Impulse threshold for inertial Néel-vector switching

1. Premises and conventions

I treat one cell of a collinear antiferromagnet as two macrospins with equal moments and unit directions m₁ and m₂. The easy axis is x, the in-plane hard axis is y, and the film normal z is a further hard axis. I divide the energy by the moment of one sublattice, so that every coefficient is a field:

e = B_E m₁·m₂ − (B_A/2)(m₁x² + m₂x²) + (B_H/2)(m₁z² + m₂z²) − B_N (m₁y − m₂y).

This fixes the meaning of the symbols. B_E is the exchange field that one sublattice exerts on the other. B_A is the in-plane anisotropy field on each sublattice, and B_H is its out-of-plane counterpart. B_N is the staggered field: sublattice 1 feels +B_N along y, and sublattice 2 feels −B_N along y.

My premises are:

(a) Damping and thermal noise are absent.
(b) B_A, B_H and B_N are all much smaller than B_E.
(c) The pulse is rectangular, with B_N > 0 for 0 < t < t_p and zero field afterwards.
(d) The cell starts at rest in equilibrium, with m₁ = +x and m₂ = −x.

Each sublattice obeys dmᵢ/dt = −γ mᵢ × Bᵢ, with Bᵢ = −∂e/∂mᵢ and γ > 0. The Néel vector is n = (m₁ − m₂)/2, and φ is its angle from +x towards +y. The two wells are φ = 0 and φ = π. The barrier on the way is at φ = π/2.

2. Reduction to one angle and one canting component

A rotation by π about z turns the initial m₁ into the initial m₂. It also turns the field on sublattice 1 into the field on sublattice 2 whenever m₁ and m₂ are related in this way. A proper rotation carries cross products along with it, so the equations of motion preserve the relation. I can therefore write, at every time,

m₁ = (r cos φ, r sin φ, m),
m₂ = (−r cos φ, −r sin φ, m),
r = √(1 − m²).

The Néel vector stays in the plane, and m is the common canting along z. The field on sublattice 1 has the components

B₁x = (B_E + B_A) r cos φ,
B₁y = B_E r sin φ + B_N,
B₁z = −(B_E + B_H) m.

The z component of the equation of motion is

dm/dt = −γ (m₁x B₁y − m₁y B₁x)
      = −γ (r B_N cos φ − r² B_A sin φ cos φ).

The exchange terms cancel here, because exchange conserves the total spin. The azimuthal component gives

dφ/dt = −γ m [2B_E + B_H + B_A cos²φ + (B_N/r) sin φ].

By premise (b) I keep 2B_E in the bracket. I also set r = 1, and check this in section 3. The pair becomes

dφ/dt = −2γB_E m,
dm/dt = −γ (B_N − B_A sin φ) cos φ.

So the staggered field does not turn n directly. It builds up a canting m, and the exchange field then turns n at a rate proportional to m. The canting acts as the momentum of the angle φ, which is the origin of the inertia.

Differentiating the first equation and inserting the second eliminates m:

d²φ/dt² = 2γ²B_E (B_N − B_A sin φ) cos φ.

I define the resonance frequency ω and the reduced field b by

ω = γ √(2B_E B_A),  b = B_N/B_A,

and obtain

d²φ/dt² = ω² (b − sin φ) cos φ during the pulse,
d²φ/dt² = −ω² sin φ cos φ after the pulse.

For small φ the second equation is a harmonic oscillation at ω, so the resonance period is 2π/ω.

3. Energy integrals

I multiply the equation for the pulse by dφ/dt and integrate from the state of rest at φ = 0:

(dφ/dt)² = ω² (2b sin φ − sin²φ), for 0 < t < t_p.

After the pulse the conserved quantity is

(dφ/dt)² + ω² sin²φ = C.

Angle and velocity are continuous at t_p. With φ_p = φ(t_p), the two lines together give

C = 2bω² sin φ_p.

The term ω² sin²φ rises from 0 at φ = 0 to ω² at φ = π/2. A vector that leaves the pulse before the barrier and moves towards it therefore passes φ = π/2 if C > ω². It turns back if C < ω².

These integrals also justify r = 1. During and after the pulse (dφ/dt)² ≤ 2bω². Since m = −(dφ/dt)/(2γB_E), this means m² ≤ B_N/B_E, which is small by premise (b).

4. The short pulse

Let p = ωt_p be the reduced pulse length and let

β = bp = γB_N t_p √(2B_E/B_A).

I hold β fixed and let p go to zero. This is the impulse limit: the pulse becomes short compared with the resonance period while its area stays matched to the barrier.

As long as φ lies between 0 and π/2, the acceleration is at most bω². Integrating twice bounds the angle at the end of the pulse:

φ_p ≤ bω²t_p²/2 = βp/2.

So φ_p goes to zero with p. Two corrections to the acceleration bω² remain. The restoring term is smaller than the drive by the factor sin φ/b ≤ p²/2. The factor cos φ differs from 1 by at most φ²/2 ≤ β²p²/8. Both vanish as p², and the velocity at the end of the pulse is

(dφ/dt)_p = bω²t_p = βω = 2γ²B_E B_N t_p.

The anisotropy energy stored by then contributes ω² sin²φ_p ≤ ω²β²p²/4 to C, which also vanishes. Hence C = β²ω², and the crossing condition C > ω² becomes β > 1. Written out in fields,

γB_N t_p > √(B_A/(2B_E)).

This is the impulse threshold. The corresponding threshold field at fixed pulse length is

B_c = √(B_A/(2B_E))/(γt_p),

and β = B_N/B_c.

The same condition can be read from the canting. In this limit the pulse leaves |m_p| = γB_N t_p. The exchange energy of that canting is 2B_E m_p² in the units of e, because m₁·m₂ = 2m² − 1. The anisotropy barrier in the same units is B_A. The threshold is the equality 2B_E m_p² = B_A: the exchange energy stored during the pulse pays for the climb after it.

5. What happens after the pulse

For β < 1 the vector stops where β² = sin²φ, so the turning angle is

φ_max = arcsin β.

For β > 1 the speed at the barrier is ω√(β² − 1). The time from φ = 0 to the barrier follows from dt = dφ/(dφ/dt):

t_x = (1/ω) ∫₀^{π/2} dφ/√(β² − sin²φ) = K(1/β²)/(βω).

Here K(k²) = ∫₀^{π/2} dφ/√(1 − k² sin²φ) is the complete elliptic integral, written with the parameter k² as its argument. To leading order φ_p = (dφ/dt)_p t_p/2, so the motion extrapolates back to φ = 0 at the middle of the pulse. I therefore count t_x from there.

Without damping the speed never falls below ω√(β² − 1) when β > 1. The vector reaches φ = π with speed βω and continues through the next barrier. The inequality is thus a condition for crossing, and retention in the second well needs a loss of energy that premise (a) excludes.

6. Correction for a finite pulse

The energy integral of section 3 also gives the threshold at finite p. If b ≤ 1/2, then C = 2bω² sin φ_p cannot exceed ω², and no crossing follows. If b > 1/2, the velocity during the pulse is positive for 0 < φ < π/2, and C reaches ω² when sin φ_p = 1/(2b). The pulse length needed to get there is

ωt_p = ∫₀^{φ_p} dφ/√(sin φ (2b − sin φ)),  φ_p = arcsin(1/(2b)).

I substitute sin φ = y²/(2b), which gives dφ = (y/b) dy/√(1 − y⁴/(4b²)). With q = 1/(4b²) the condition becomes

bωt_p = F(q),
F(q) = ∫₀¹ dy/√((1 − qy²)(1 − qy⁴)).

The integrand exceeds 1 inside the interval, so F > 1. A rectangular pulse of finite length therefore needs a larger area than the impulse limit. For small q the integrand is 1 + q(y² + y⁴)/2, and

F = 1 + (q/2)(1/3 + 1/5) = 1 + 4q/15.

At leading order b = 1/p, so q = p²/4. The finite-pulse threshold is

B_N* = B_c [1 + (ωt_p)²/15 + …].

The limit p → 0 returns the impulse result, and the first correction is quadratic in the pulse length.

7. Illustration: a fixed pulse length and a field sweep

The pulse length is 1 ps, and B_N is swept from 1 to 100 mT. I use a model cell with an assumed exchange field B_E = 100 T, an assumed in-plane anisotropy field B_A = 10 mT and an assumed g factor of 2, with γ = gμ_B/ħ. The field B_H is assumed small compared with B_E and needs no value. The results below belong to this model cell.

The resonance period is

2π/ω = 25.3 ps,

so the pulse lasts 0.0396 of a period, and ωt_p = 0.249. The required canting is √(B_A/(2B_E)) = 0.00707. Dividing by γt_p gives the impulse threshold

B_c = 40.2 mT.

Solving bωt_p = F(1/(4b²)) numerically for b gives the finite-pulse threshold

B_N* = 40.4 mT,

which is 0.41 % above the impulse value. Both lie inside the sweep.

How long must the pulse be at a given staggered field, and where does the impulse formula stop being adequate? The figure shows the pulse length needed to cross the barrier against B_N, from the finite-pulse condition and from the impulse limit, with B_E = 100 T, B_A = 10 mT and g = 2 held fixed. The two curves nearly coincide at the sweep's pulse length of 1 ps, but towards B_A/2 = 5 mT the finite pulse must be clearly longer than the impulse formula predicts.

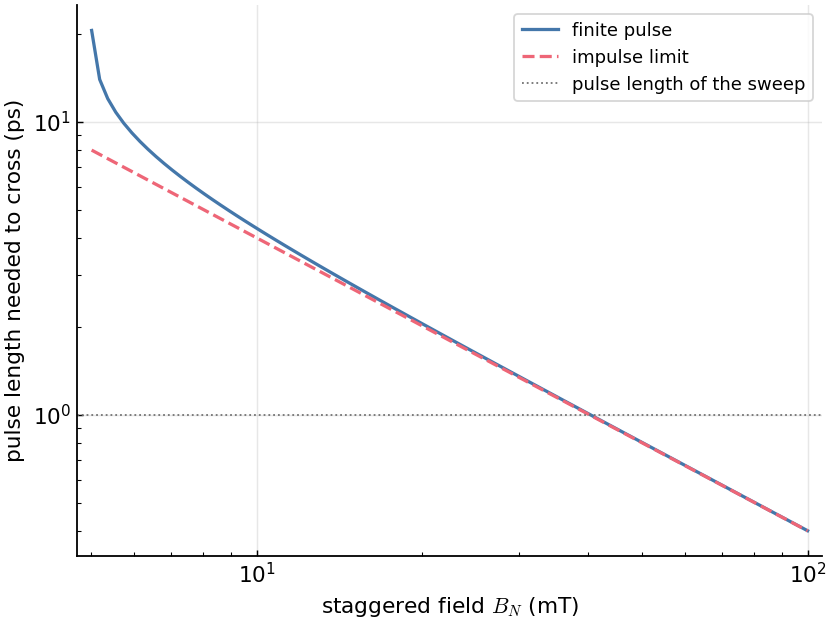

For six fields of the sweep, the impulse formulas of sections 4 and 5 give:

B_N = 1 mT: |m_p| = 1.76 × 10⁻⁴, β = 0.0249, turns back at 1.4°
B_N = 10 mT: |m_p| = 0.00176, β = 0.249, turns back at 14.4°
B_N = 20 mT: |m_p| = 0.00352, β = 0.497, turns back at 29.8°
B_N = 30 mT: |m_p| = 0.00528, β = 0.746, turns back at 48.3°
B_N = 50 mT: |m_p| = 0.00879, β = 1.24, crosses at t_x = 6.48 ps
B_N = 100 mT: |m_p| = 0.0176, β = 2.49, crosses at t_x = 2.65 ps

In both crossing cases t_x is longer than t_p/2, so the vector passes the barrier after the field has been switched off. In this model cell, the part of the sweep above 40.4 mT carries the Néel vector over the barrier.